# The co-reactant exchange rule for driving force

**Statement.** Let the same precursor give the same metal film with co-reactant A or with co-reactant B, at one temperature. The free energy of the full deposition reaction then changes by that of a metal-free gas reaction, which turns B and the by-products of A into A and the by-products of B. Compare metals that meet the premises with the same by-products, temperature and pressures of the exchanged gases. Per ligand removed, this change is the same for all of them. Per metal atom, it is proportional to the number of ligands.

The derivation takes fluoride precursors $\mathrm{MF}_n$, with hydrogen as A and disilane as B. Cover the text below each prompt and answer before reading on.

## 1. Premises and conventions

1. Both processes run at temperature $T$ and take $\mathrm{MF}_n$ gas from the same partial pressure.
2. Both deposit pure metal M in the same phase. The film holds no silicon, hydrogen or fluorine.
3. The process is in its repeating regime: after a full cycle the surface is back in its initial state, on top of the new film.
4. With hydrogen, all fluorine leaves as HF. With disilane, all fluorine and all silicon leave as one silicon fluoride $\mathrm{SiH}_{4-q}\mathrm{F}_q$, where $q$ is 1, 2, 3 or 4, and the remaining hydrogen leaves as $\mathrm{H_2}$.
5. The gases are ideal, with standard pressure $p^\circ$.

All reaction free energies are per mole of M deposited unless another basis is named. For a reaction with coefficients $\nu_i$, positive for products and negative for reactants,

$$\Delta G=\sum_i \nu_i\mu_i .$$

Each gas has the chemical potential $\mu_i$ of the partial pressure at which it is supplied or removed. The driving force is $-\Delta G$.

## 2. From two pulses to one full reaction

Consider the surface area that gains one mole of M in a cycle. Let its surface free energy be $\gamma_0$ before the precursor pulse and $\gamma_1$ after it. Write $\mu_P$ for the precursor and $\mu_M$ for the film. Let $Y_1$ and $Y_2$ be the free energies of the by-products that leave in the two pulses, and $Z$ that of the co-reactant consumed. Then

$$\Delta G_1=\gamma_1-\gamma_0-\mu_P+Y_1,$$

$$\Delta G_2=\gamma_0-\gamma_1+\mu_M-Z+Y_2 .$$

**Predict:** which terms survive when the pulses are added?

The surface terms cancel in the sum:

$$\Delta G=\mu_M-\mu_P+X,\qquad X=Y_1+Y_2-Z .$$

Here $X$ collects every gas except the precursor. The intermediate surface may differ between the two processes, so $\gamma_1$ may differ too. The rule therefore concerns the sum of the two pulses, and these premises do not fix how the change is shared between them.

## 3. Why subtraction gives a real gas reaction

Write the last equation once for each co-reactant:

$$\Delta G_A=\mu_M-\mu_P+X_A,\qquad \Delta G_B=\mu_M-\mu_P+X_B .$$

Premises 1 and 2 make $\mu_P$ and $\mu_M$ equal in the two lines. Hence

$$\Delta G_B-\Delta G_A=X_B-X_A .$$

**Predict:** is the right-hand side the free energy of a balanced reaction, or a mere collection of terms?

Check the atoms. Let $a_{ej}$ be the number of atoms of element $e$ in gas $j$, and let $a_{eM}$ and $a_{eP}$ be the numbers in the film unit and the precursor. Each full reaction conserves $e$:

$$a_{eM}-a_{eP}+\sum_j\nu_j^A a_{ej}=0,$$

$$a_{eM}-a_{eP}+\sum_j\nu_j^B a_{ej}=0 .$$

Subtracting the first from the second gives

$$\sum_j(\nu_j^B-\nu_j^A)\,a_{ej}=0 .$$

So the coefficients $\nu_j^B-\nu_j^A$ describe a balanced reaction. None of its gases contains M. This is the exchange reaction, and the next steps find it for the two co-reactants.

## 4. The hydrogen reaction

Each fluorine atom leaves in one HF molecule and needs one hydrogen atom:

$$\mathrm{MF}_n+\frac n2\,\mathrm{H_2}\rightarrow \mathrm{M}+n\,\mathrm{HF}.$$

Therefore

$$X_A=n\mu_{\mathrm{HF}}-\frac n2\mu_{\mathrm{H_2}} .$$

## 5. The disilane reaction

Give the unknown coefficients names:

$$\mathrm{MF}_n+a\,\mathrm{Si_2H_6}\rightarrow \mathrm{M}+b\,\mathrm{SiH}_{4-q}\mathrm{F}_q+c\,\mathrm{H_2}.$$

**Predict:** which element should be balanced first?

Fluorine has one unknown in its balance, so it comes first:

$$qb=n\quad\Rightarrow\quad b=\frac nq .$$

Silicon then gives

$$2a=b\quad\Rightarrow\quad a=\frac n{2q} .$$

Hydrogen gives the last coefficient:

$$6a=(4-q)b+2c .$$

Since $6a=3n/q$,

$$2c=\frac{3n}{q}-\frac{(4-q)n}{q}=\frac{(q-1)n}{q}\quad\Rightarrow\quad c=\frac{(q-1)n}{2q} .$$

With $\mu_S$ for the silicon fluoride and $\mu_D$ for disilane,

$$X_B=\frac nq\mu_S+\frac{(q-1)n}{2q}\mu_{\mathrm{H_2}}-\frac n{2q}\mu_D .$$

**Pause and check.** Put $n=6$ and $q=3$. The coefficients become $a=1$, $b=2$ and $c=2$:

$$\mathrm{WF_6+Si_2H_6\rightarrow W+2\,SiHF_3+2\,H_2}.$$

Both sides hold six fluorine, two silicon and six hydrogen atoms.

## 6. The exchange reaction

First let hydrogen have the same partial pressure in both processes, so that $\mu_{\mathrm{H_2}}$ is one quantity.

**Predict:** for $q>1$, hydrogen is a reactant in process A and a by-product in process B. Do its two contributions add or cancel in $X_B-X_A$?

They add, because subtracting reaction A turns its reactants into products. For $q=1$ the contribution of process B is zero. For every $q$ the hydrogen coefficient is

$$\frac{(q-1)n}{2q}+\frac n2=\frac{(2q-1)n}{2q} .$$

Every coefficient now contains the factor $n/(2q)$. Taking it out gives

$$\boxed{\Delta G_B-\Delta G_A=\frac n{2q}\,\Delta G_{\mathrm{ex}}}$$

with

$$\Delta G_{\mathrm{ex}}=2\mu_S+(2q-1)\mu_{\mathrm{H_2}}-\mu_D-2q\mu_{\mathrm{HF}} .$$

This is the free energy, per mole of disilane, of

$$\mathrm{Si_2H_6}+2q\,\mathrm{HF}\rightarrow 2\,\mathrm{SiH}_{4-q}\mathrm{F}_q+(2q-1)\,\mathrm{H_2}.$$

The fluorine carrier changes from HF to a silicon fluoride. Both carriers must therefore appear in the exchange reaction. Leaving out the silicon fluoride would break the silicon and fluorine balances.

## 7. What "whatever the metal" means

**Predict:** at the same $q$, temperature and pressures of the exchanged gases, does a trifluoride gain as much driving force per metal atom as a hexafluoride?

It gains half as much, since the boxed result is proportional to $n$. Division by $n$ gives the change per fluorine removed:

$$\varepsilon=\frac{\Delta G_B-\Delta G_A}{n}=\frac{\Delta G_{\mathrm{ex}}}{2q} .$$

Neither the metal nor $n$ appears on the right. For fixed $q$, temperature and pressures of the exchanged gases, $\varepsilon$ is a property of the co-reactant pair and its by-products.

It follows that two metals compared per fluorine keep their difference in driving force when the co-reactant is exchanged. Both values of $\Delta G/n$ shift by the same $\varepsilon$.

A threshold follows as well. Take all gases in their standard states and the film in the reference phase of the metal. Let $\varphi=\Delta_fG^\circ(\mathrm{MF}_n)/n$ be the precursor's standard formation free energy per fluorine, and let $g_{\mathrm{HF}}$ be that of HF. Elements in their reference states have formation free energy zero, so

$$\frac{\Delta G_A^\circ}{n}=g_{\mathrm{HF}}-\varphi,\qquad
\frac{\Delta G_B^\circ}{n}=g_{\mathrm{HF}}+\varepsilon^\circ-\varphi .$$

The first is negative for $\varphi>g_{\mathrm{HF}}$, the second for $\varphi>g_{\mathrm{HF}}+\varepsilon^\circ$. If $\varepsilon^\circ<0$, the exchange lowers the threshold by $|\varepsilon^\circ|$. A fluoride with

$$g_{\mathrm{HF}}+\varepsilon^\circ<\varphi<g_{\mathrm{HF}}$$

then has a negative standard reaction free energy with disilane and a positive one with hydrogen.

## 8. Adding the partial pressures

For an ideal gas at constant temperature, $(\partial\mu/\partial p)_T=RT/p$. Integration from $p^\circ$ to $p$ gives

$$\mu=\mu^\circ+RT\ln\frac p{p^\circ} .$$

Now allow the hydrogen pressures to differ. Let $x_j=p_j/p^\circ$. Write $x_H$ for hydrogen supplied in process A and $x_H'$ for hydrogen removed in process B. The reaction quotients are

$$Q_A=\frac{x_{\mathrm{HF}}^{\,n}}{x_P\,x_H^{\,n/2}},\qquad
Q_B=\frac{x_S^{\,n/q}\,(x_H')^{(q-1)n/(2q)}}{x_P\,x_D^{\,n/(2q)}} .$$

**Predict:** which pressure drops out of $Q_B/Q_A$?

The precursor pressure does, by premise 1. Taking the logarithm and extracting $n/(2q)$ gives

$$\ln\frac{Q_B}{Q_A}=\frac n{2q}\,L,$$

$$L=2\ln x_S+(q-1)\ln x_H'+q\ln x_H-\ln x_D-2q\ln x_{\mathrm{HF}} .$$

The complete rule is therefore

$$\boxed{\Delta G_B-\Delta G_A=\frac n{2q}\left(\Delta G_{\mathrm{ex}}^\circ+RT\,L\right)}$$

Of the $2q-1$ moles of hydrogen formed in the exchange reaction, $q-1$ are delivered at the pressure of process B and $q$ at that of process A. When the two pressures agree, the hydrogen terms combine into $(2q-1)\ln x_H$, and the first boxed result returns.

## 9. Numerical illustration: disilane in place of hydrogen for tungsten

Take $\mathrm{WF_6}$ and let the silicon leave as $\mathrm{SiF_4}$, so $n=6$ and $q=4$. The two full reactions are

$$\mathrm{WF_6+3\,H_2\rightarrow W+6\,HF},$$

$$\mathrm{WF_6+\tfrac34\,Si_2H_6\rightarrow W+\tfrac32\,SiF_4+\tfrac94\,H_2}.$$

**Predict:** what are the exchange reaction and its multiplier?

Section 6 gives

$$\mathrm{Si_2H_6+8\,HF\rightarrow 2\,SiF_4+7\,H_2},\qquad \frac n{2q}=\frac34 .$$

The temperature is 600 K and the standard pressure is 10⁵ Pa. The formation free energies below are assumed parameters of a model at this temperature. The results are therefore the model's. Tungsten, silicon, hydrogen and fluorine in their reference states have the value zero, and the film is tungsten in its reference phase.

| Gas | Assumed standard formation free energy (kJ/mol) |
|---|---:|
| $\mathrm{WF_6}$ | −1540 |
| HF | −280 |
| $\mathrm{Si_2H_6}$ | 180 |
| $\mathrm{SiF_4}$ | −1530 |

**Standard states.** The full reactions give

$$\Delta G_A^\circ=6g_{\mathrm{HF}}-g_{\mathrm{WF_6}},$$

$$\Delta G_B^\circ=\tfrac32g_{\mathrm{SiF_4}}-\tfrac34g_{\mathrm{Si_2H_6}}-g_{\mathrm{WF_6}} .$$

Their values are −140 kJ/mol with hydrogen and −890 kJ/mol with disilane. The difference is −750 kJ/mol.

The exchange reaction gives the same difference without the tungsten compound:

$$\Delta G_{\mathrm{ex}}^\circ=2g_{\mathrm{SiF_4}}-g_{\mathrm{Si_2H_6}}-8g_{\mathrm{HF}} .$$

This is −1000 kJ per mole of disilane. Three quarters of it is −750 kJ per mole of tungsten, or −125 kJ per mole of fluorine removed.

**Predict:** if the assumed value for $\mathrm{WF_6}$ were raised, what would happen to these results?

Both full-reaction free energies would fall by the amount of the increase, and their difference would stay the same. A change $\delta$ in the value for HF, by contrast, would change the difference by $-6\delta$.

The threshold step of section 7 is drawn here with the model's values: the standard reaction free energy per fluorine against $\varphi$, at 600 K, with $\mathrm{SiF_4}$ as the silicon by-product and the formation free energies of HF, $\mathrm{Si_2H_6}$ and $\mathrm{SiF_4}$ held fixed. The two lines are parallel, with disilane lower by 125 kJ per mole of fluorine at every $\varphi$. Between the thresholds at −405 and −280 kJ/mol, only the disilane line is below zero.

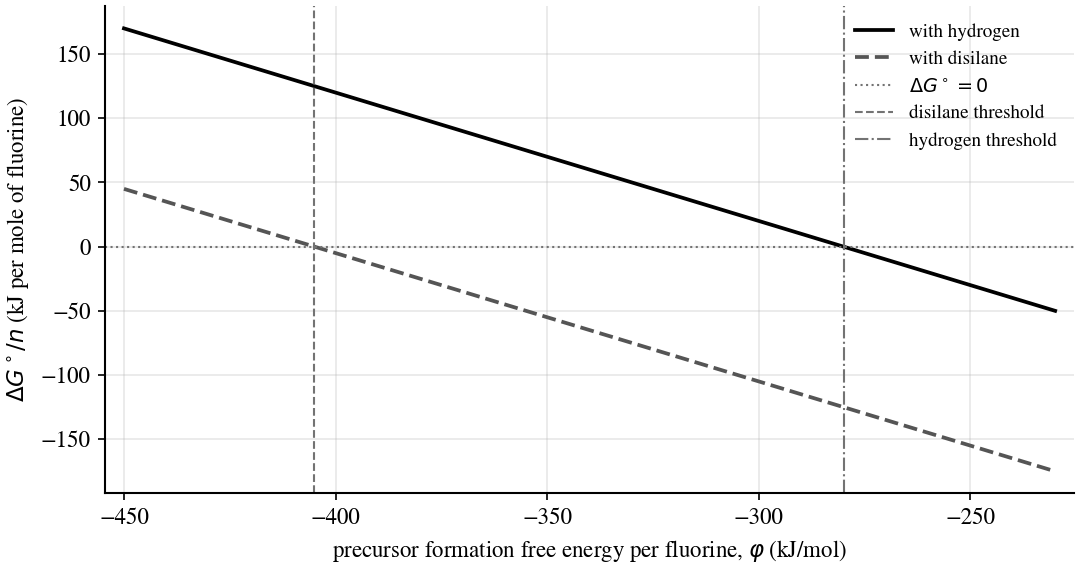

**Stated pressures.** Use these given partial pressures:

| Gas and process | Partial pressure (Pa) |
|---|---:|
| $\mathrm{WF_6}$, both processes | 10 |
| $\mathrm{H_2}$ supplied, hydrogen process | 100 |
| HF removed, hydrogen process | 1 |
| $\mathrm{Si_2H_6}$ supplied, disilane process | 10 |
| $\mathrm{SiF_4}$ removed, disilane process | 1 |
| $\mathrm{H_2}$ removed, disilane process | 1 |

Adding $RT\ln Q$ to each standard value gives −335 kJ/mol for hydrogen and −1020 kJ/mol for disilane.

In the exchange rule, the pressure contribution is

$$\frac34RT\left(2\ln x_S+3\ln x_H'+4\ln x_H-\ln x_D-8\ln x_{\mathrm{HF}}\right),$$

which equals 60.3 kJ/mol. It is positive, so these pressures reduce the advantage of disilane. Adding it to the standard exchange term yields

$\Delta G_B-\Delta G_A=$ −690 kJ per mole of tungsten.

Subtracting the two full-reaction values gives the same result. In this model, replacing hydrogen by disilane therefore raises the driving force by 690 kJ per mole of tungsten deposited.